# Why do atomic steps lower the work function of a vicinal metal surface?

**Question.** I have a W(110) surface miscut by several degrees, so that it consists of (110) terraces of width $w$ separated by parallel steps of height $h$. Suppose each step carries a dipole moment $p$ per unit length with its positive end pointing outward. How do I derive the work function from this, starting with electrostatics? In particular, where does a reduction $e p\tan\theta/(\varepsilon_0 h)$ at miscut angle $\theta$ come from, and why should $p$ be positive?

---

**Answer.** The steps add a dipole moment per unit area to the surface. That moment raises the electrostatic potential outside the metal, which lowers the energy of an electron there. To first order in the miscut angle,

$$
\Phi=\Phi_{\rm t}-\frac{e\,p}{\varepsilon_0 w}
=\Phi_{\rm t}-\frac{e\,p\,\tan\theta}{\varepsilon_0 h},
$$

where $\Phi_{\rm t}$ is the work function of the flat terrace orientation. The derivation below also gives the expression before expansion in $\theta$.

## Premises and conventions

I use SI units and $e>0$. An electron at electrostatic potential $V$ has potential energy $-eV$. A dipole moment points from negative to positive charge.

1. The metal is neutral, in equilibrium and in zero applied field. Its face is treated as an infinite plane.
2. The steps are straight, parallel and equally spaced, and all descend in the same direction. The terraces are unreconstructed.
3. Each step disturbs the charge density within a limited range. The terraces are wide enough that, between steps, the charge profile is that of the flat terrace orientation. The disturbance at one step is then independent of $w$.

Charge density and potential are averaged over a bulk unit cell, centred on the point in question, whose base is a surface cell of the terrace. This averaging commutes with Poisson's equation. Deep in the crystal it gives zero charge density and a constant potential $V_{\rm in}$. On a terrace away from steps it gives a charge density that depends on height alone. I also average along the step direction.

## 1. What the surface can change

Let $E_F$ be the Fermi energy and $V_{\rm vac}$ the uniform potential reached outside the surface. Write

$$
E_F=-eV_{\rm in}+\epsilon_F .
$$

Here $\epsilon_F$ is the Fermi energy measured from the mean electrostatic energy in the crystal, a property of the bulk. The work function is therefore

$$
\Phi=-eV_{\rm vac}-E_F=-e\,(V_{\rm vac}-V_{\rm in})-\epsilon_F. \tag{1}
$$

Two faces of the same crystal share $\epsilon_F$, so their work functions differ through the potential jump $V_{\rm vac}-V_{\rm in}$.

## 2. Geometry of the staircase

Let $\hat{\mathbf t}$ be the outward terrace normal and $\hat{\mathbf d}$ the unit vector along the terrace, perpendicular to the steps and pointing downhill. Going from one step to the next moves the surface by $w\hat{\mathbf d}-h\hat{\mathbf t}$. The length of this vector is the step spacing along the macroscopic surface,

$$
L=\sqrt{w^2+h^2},\qquad w=L\cos\theta,\qquad h=L\sin\theta,\qquad \tan\theta=\frac hw .
$$

The outward macroscopic normal is perpendicular to that vector:

$$
\hat{\mathbf n}=\cos\theta\,\hat{\mathbf t}+\sin\theta\,\hat{\mathbf d}. \tag{2}
$$

Let $z$ run along $\hat{\mathbf n}$ and $x$ along the surface, perpendicular to the steps. The charge density $\rho(x,z)$ has period $L$ in $x$.

## 3. From dipole density to potential jump

Average Poisson's equation over one period in $x$. The term $\partial^2V/\partial x^2$ integrates to zero because $\partial V/\partial x$ is periodic, leaving

$$
\frac{d^2\bar V}{dz^2}=-\frac{\bar\rho(z)}{\varepsilon_0}.
$$

Choose $z_1$ in the undisturbed metal, where the field is zero, and $z_2$ outside all the charge. Integrating twice gives

$$
\bar V(z_2)-\bar V(z_1)
=-\frac1{\varepsilon_0}\int_{z_1}^{z_2}\!dz\int_{z_1}^{z}\!dz'\,\bar\rho(z')
=-\frac1{\varepsilon_0}\int_{z_1}^{z_2}(z_2-z')\,\bar\rho(z')\,dz' .
$$

The second form follows by exchanging the order of integration. Neutrality removes the term with $z_2$, so

$$
V_{\rm vac}-V_{\rm in}=\frac{D}{\varepsilon_0},\qquad
D=\int_{z_1}^{z_2} z\,\bar\rho(z)\,dz . \tag{3}
$$

$D$ is the normal dipole moment per unit macroscopic area. An outward-positive layer has $D>0$ and raises the potential outside.

The average $\bar V$ is also the actual potential far enough out. In the charge-free region, each lateral Fourier component $e^{2\pi i m x/L}$ with $m\neq0$ must satisfy Laplace's equation and stay bounded, so it decays as $e^{-2\pi|m|z/L}$. The uniform component remains, and it equals $V_{\rm vac}$.

**Check by adding the steps one by one.** A line dipole with normal moment $p_n$ per unit length produces the potential

$$
\frac{p_n z}{2\pi\varepsilon_0(x^2+z^2)} .
$$

Averaging the sum over all steps across one period is the same as integrating the potential of a single step over all $x$ and dividing by $L$. For $z>0$,

$$
\frac1L\int_{-\infty}^{\infty}\frac{p_n z\,dx}{2\pi\varepsilon_0(x^2+z^2)}
=\frac{p_n}{2\varepsilon_0L}.
$$

For $z<0$ the sign reverses. The difference between the two sides is $p_n/(\varepsilon_0L)$, in agreement with (3) for $D=p_n/L$.

## 4. Separating terrace and step contributions

Let $\rho_{\rm t}(\zeta)$ be the charge profile of the flat terrace orientation, with $\zeta$ measured along $\hat{\mathbf t}$. It is neutral and has moment $D_{\rm t}$ per unit area:

$$
\int\rho_{\rm t}\,d\zeta=0,\qquad \int\zeta\rho_{\rm t}\,d\zeta=D_{\rm t}.
$$

Equations (1) and (3), applied to the flat surface, give

$$
\Phi_{\rm t}=-\frac{eD_{\rm t}}{\varepsilon_0}-\epsilon_F. \tag{4}
$$

A terrace strip of width $w$ with this profile has dipole moment $D_{\rm t}w\,\hat{\mathbf t}$ per unit length. The component along $\hat{\mathbf d}$ vanishes because the profile is neutral at each lateral position.

As a reference, let the same double layer also cover the riser, whose outward normal is $\hat{\mathbf d}$. This contributes $D_{\rm t}h\,\hat{\mathbf d}$. Now cut the surface charge into periods at mid-terrace, parallel to $\hat{\mathbf t}$, and **define** the step dipole $\mathbf p$ as the remainder of the total moment $\mathbf M$ per period and unit length:

$$
\mathbf M=D_{\rm t}\left(w\,\hat{\mathbf t}+h\,\hat{\mathbf d}\right)+\mathbf p,
\qquad \mathbf p=p\,\hat{\mathbf t}+p_\parallel\hat{\mathbf d}. \tag{5}
$$

This $\mathbf p$ contains the complete charge rearrangement at the step, including the screening charge of the metal, so no separate image dipole is to be added. It is also independent of $w$. Widening a terrace by $\delta w$ inserts a neutral strip of moment $D_{\rm t}\,\delta w\,\hat{\mathbf t}$, which the first term of (5) already counts.

The normal moment per unit macroscopic area is $\mathbf M\cdot\hat{\mathbf n}/L$. By (2),

$$
D=\frac{D_{\rm t}(w\cos\theta+h\sin\theta)+p\cos\theta+p_\parallel\sin\theta}{L}
=D_{\rm t}+\frac{p\cos\theta+p_\parallel\sin\theta}{L},
$$

because $w\cos\theta+h\sin\theta=L(\cos^2\theta+\sin^2\theta)=L$. The reference layer therefore gives the terrace value at any tilt, and the change comes from $\mathbf p$.

## 5. The work function

Insert $D$ into (3) and (1), subtract (4), and use $1/L=\sin\theta/h$:

$$
\Phi_{\rm t}-\Phi=\frac{e\sin\theta}{\varepsilon_0h}
\left(p\cos\theta+p_\parallel\sin\theta\right). \tag{6}
$$

At fixed $h$, $p$ and $p_\parallel$, expansion in $\theta$ gives

$$
\Phi_{\rm t}-\Phi=\frac{e}{\varepsilon_0h}\left[p\,\theta+p_\parallel\theta^2+O(\theta^3)\right].
$$

Since $\tan\theta=\theta+O(\theta^3)$, the first-order result can be written as

$$
\boxed{\;\Phi=\Phi_{\rm t}-\frac{e\,p\,\tan\theta}{\varepsilon_0h}
=\Phi_{\rm t}-\frac{e\,p}{\varepsilon_0w}\;} \tag{7}
$$

The two forms are equal because $\tan\theta=h/w$. For $p>0$ the work function falls in proportion to the step density $1/w$.

## 6. Why $p$ is positive: electron smoothing

Smoluchowski's mechanism is that the electron density follows a smoother contour than the positive ions. A simple model turns this into a sign and a magnitude.

Let $u$ run along $\hat{\mathbf d}$ with the step at $u=0$. A uniform positive background of charge density $en_0$ fills the region $\zeta<b(u)$. Electrons of charge density $-en_0$ fill $\zeta<g(u)$, where

$$
b(u)=-\frac h2\,{\rm sgn}(u),\qquad
g(u)=-\frac h2\tanh\frac u\ell .
$$

The smoothing length $\ell$ is a model parameter. Far from the step the boundaries coincide, so $D_{\rm t}=0$ in this model and the whole dipole belongs to the step. The total charge vanishes because $b-g$ is odd in $u$. Uncovered positive charge sits at the upper edge, and excess electrons sit at the foot.

Integrating $\zeta$ times the charge density between the two boundaries gives

$$
p=\frac{en_0}{2}\int_{-\infty}^{\infty}(b^2-g^2)\,du
=\frac{en_0h^2}{8}\int_{-\infty}^{\infty}{\rm sech}^2\frac u\ell\,du
=\frac{en_0h^2\ell}{4}>0. \tag{8}
$$

The sign does not depend on the choice of $\tanh$. Since $b^2=h^2/4$ for $u\neq0$, any odd contour with $|g|\le h/2$ everywhere and $|g|<h/2$ over some finite interval, and for which the integral converges, makes the first integral positive.

The component along the terrace is

$$
p_\parallel=en_0\int_{-\infty}^{\infty}u\,(b-g)\,du
=-en_0h\ell^2\int_0^\infty s\,(1-\tanh s)\,ds
=-\frac{\pi^2}{24}\,en_0h\ell^2 . \tag{9}
$$

It is negative because the positive charge lies on the uphill side. By (6), it enters the work function at second order in $\theta$.

## 7. Numerical illustration: a model of vicinal W(110)

Take a miscut of 5°. The remaining inputs are assumed parameters of a model metal, so the results belong to the model and are not measured properties of tungsten:

- step height $h=$ 0.22 nm (assumed);
- background density $n_0=$ 25 nm$^{-3}$ (assumed);
- smoothing length $\ell=$ 0.07 nm (assumed).

**Terrace width.** From $w=h/\tan\theta$, the width is 2.51 nm. At mid-terrace, the electron contour of a single step misses its asymptotic height by a fraction $1-\tanh(w/2\ell)=$ 5.0 × 10⁻¹⁶ of $h/2$. The steps are thus well separated in the sense of premise 3.

**Step dipole.** Equation (8) gives $p/e=$ 0.0212. This ratio is dimensionless because $p$ is a dipole moment per unit length, and it can be read as a moment in $e\,$nm per nm of step. Equation (9) gives $p_\parallel/e=$ −0.0111.

**Work function.** The first-order formula (7) yields

$$\Phi_{\rm t}-\Phi=\frac{e\,p\tan\theta}{\varepsilon_0h}=$$

**0.152 eV.**

Equation (6), which keeps the full angular dependence and $p_\parallel$, yields 0.144 eV. In this model the first-order formula therefore overestimates the reduction by 5.6 percent at 5°.

The two results merge at small miscut and separate as the surface is tilted further, with the first-order formula always giving the larger reduction. Plotted is $\Phi_{\rm t}-\Phi$ against $\theta$ from (7) and from (6), with $h=$ 0.22 nm, $n_0=$ 25 nm$^{-3}$ and $\ell=$ 0.07 nm held fixed.

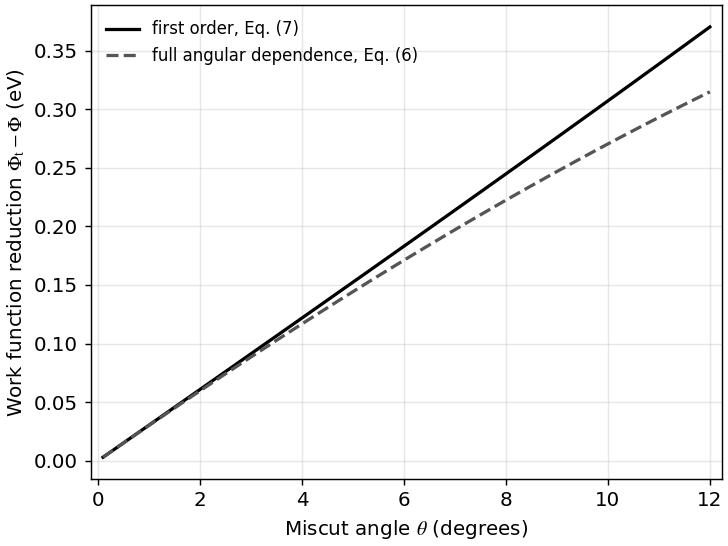

